# Barrier width and field in a double well

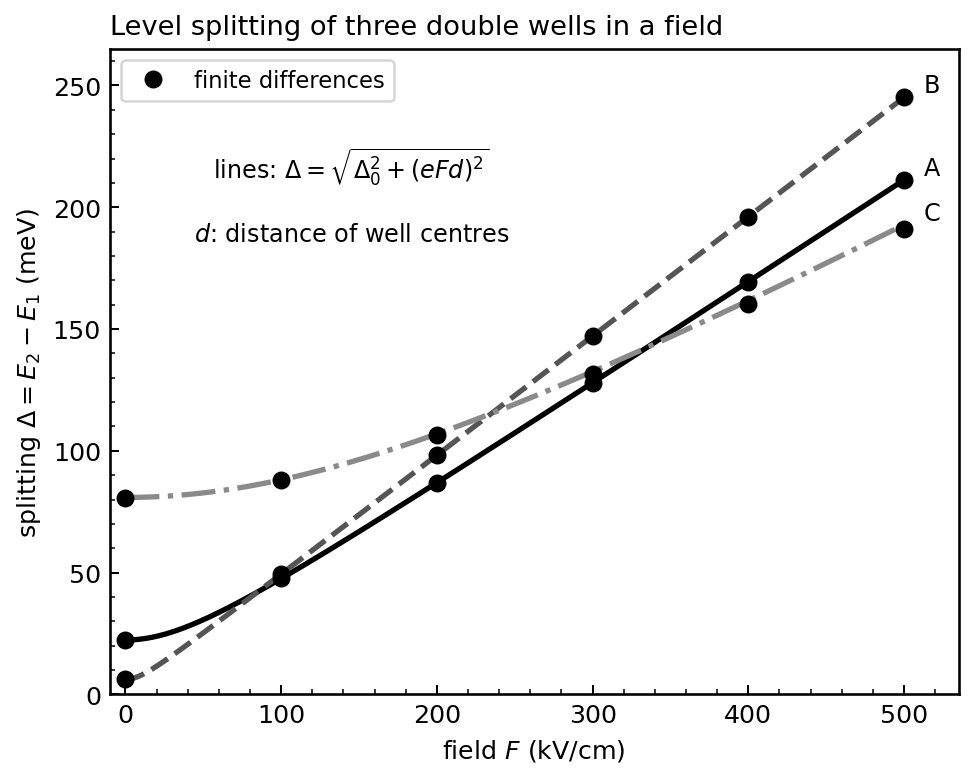

Each structure has two equal wells, 28 Å wide, separated by a middle barrier of 7, 14 or 21 Å. The dots come from a one-electron effective-mass calculation of the two lowest levels, $E_1$ and $E_2$. The lines are the two-level law, with $\Delta_0$ the splitting at zero field and $e$ the elementary charge. A useful conversion: 1 kV/cm across 1 Å is 0.01 meV.

**1. Which barrier belongs to which curve?**

Use the straight part of B. Between its dots at 200 and 500 kV/cm it rises by about 147 meV, or 0.49 meV per kV/cm. Where $eFd \gg \Delta_0$, the slope is simply $ed$, so $d \approx 49$ Å. Subtracting one well width leaves a barrier of 21 Å.

The left edge settles the other two. Tunnelling alone splits the levels there, so the higher starting point belongs to the thinner barrier: C has 7 Å and A has 14 Å. Their centre distances are 35 and 42 Å.

**2. At 200 kV/cm, in which structure is the ground-state electron more nearly confined to one well, A or C?**

In A, although its splitting is the smaller. What counts is the share of the splitting that comes from the field. In the two-level picture, the weight in the lower well is

$$w = \tfrac12\left(1 + \frac{eFd}{\Delta}\right).$$

For C, $eFd = 70$ meV and the dot lies near 106 meV, so $w \approx 0.83$. For A, the values are 84 and 87 meV, so $w \approx 0.98$.

The same ratio governs the slope, $\mathrm{d}\Delta/\mathrm{d}F = ed\,(eFd/\Delta)$. A curve that is still bending upwards therefore belongs to an electron still shared between the wells.

**3. A fourth structure has a 10.5 Å barrier. What is its splitting at 300 kV/cm?**

First find $\Delta_0$. At the left edge, the step from C to A divides the splitting by about 3.7, and so does the step from A to B. Equal additions of barrier give equal factors, as expected for tunnelling. Halfway between 7 and 14 Å, the splitting is then the geometric mean:

$$\Delta_0 \approx \sqrt{81 \times 22} \approx 42\ \text{meV}.$$

With $d = 38.5$ Å, $eFd = 115.5$ meV, and

$$\Delta \approx \sqrt{42^2 + 115.5^2} \approx 123\ \text{meV}.$$

Mark this value above 300 kV/cm. It lies below all three dots, although the new barrier is intermediate between those of A and C. The margin is several meV, larger than the error of the law here; only at the highest fields do C's dots drop visibly below their line, where the two-level description starts to lose accuracy.

**4. Which barrier width makes the splitting smallest at a given field?**

Let the barrier width be $b$. Widening it weakens tunnelling, $\Delta_0 \propto e^{-\kappa b}$ (here $e$ is the base of the natural logarithm), but also lengthens the lever arm $d = 28\ \text{Å} + b$. Setting the derivative of $\Delta^2$ with respect to $b$ to zero gives

$$\kappa \Delta_0^2 = (eF)^2 d.$$

The factor of 3.7 per 7 Å gives $\kappa = \ln(3.7)/7 \approx 0.187$ Å$^{-1}$. Test the fourth structure at 300 kV/cm, where $eF = 3$ meV/Å:

- left side: $0.187 \times 42^2 \approx 330$ meV²/Å
- right side: $9 \times 38.5 \approx 347$ meV²/Å

The two nearly balance, so 10.5 Å is almost exactly the width of least splitting at this field.

A stronger field raises the right side, and balance then requires a larger $\Delta_0$, hence a thinner barrier. Follow the lowest of the three curves from left to right: its label changes twice, and each crossing hands the minimum to the next thinner barrier. For a device that must keep its splitting small under bias, the best barrier therefore depends on the operating field.

Cost: a run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
